Many of us expect a defect to diffuse at the pace of its easiest exit. Let's test that on a model potential, not a specific material: a defect of mass 11 u at 1200 K, with harmonic rates and independent hops. Low and high barriers alternate along its path. The asymmetry $D$ raises one and lowers the other by nearly as much.

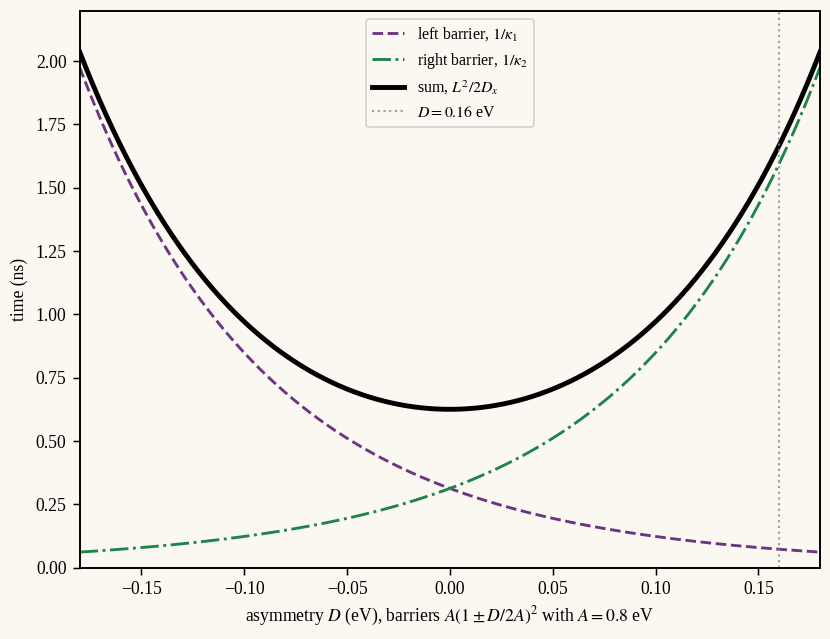

Start where purple and green cross, and walk right to the dotted line. Purple is the mean waiting time for the barrier that is getting easier. If that exit set the pace, the total would be twice purple, and diffusion would speed up all the way.

Now follow black. It is $L^2/2D_x$, with $L$ the repeat length and $D_x$ the diffusion coefficient, so higher means slower. Compare its height at the dotted line with its lowest point: that ratio is your slowdown.

Here is the bookkeeping. On our walk purple saves about 0.24 ns, while green costs about 1.3 ns. Long-range travel must pass both barriers, so their times add, like resistors in series. And the saving has a ceiling: purple can never give back more than the 0.31 ns it had at the crossing. The easy exit mostly buys rattling back and forth. To predict transport, find the other saddle too.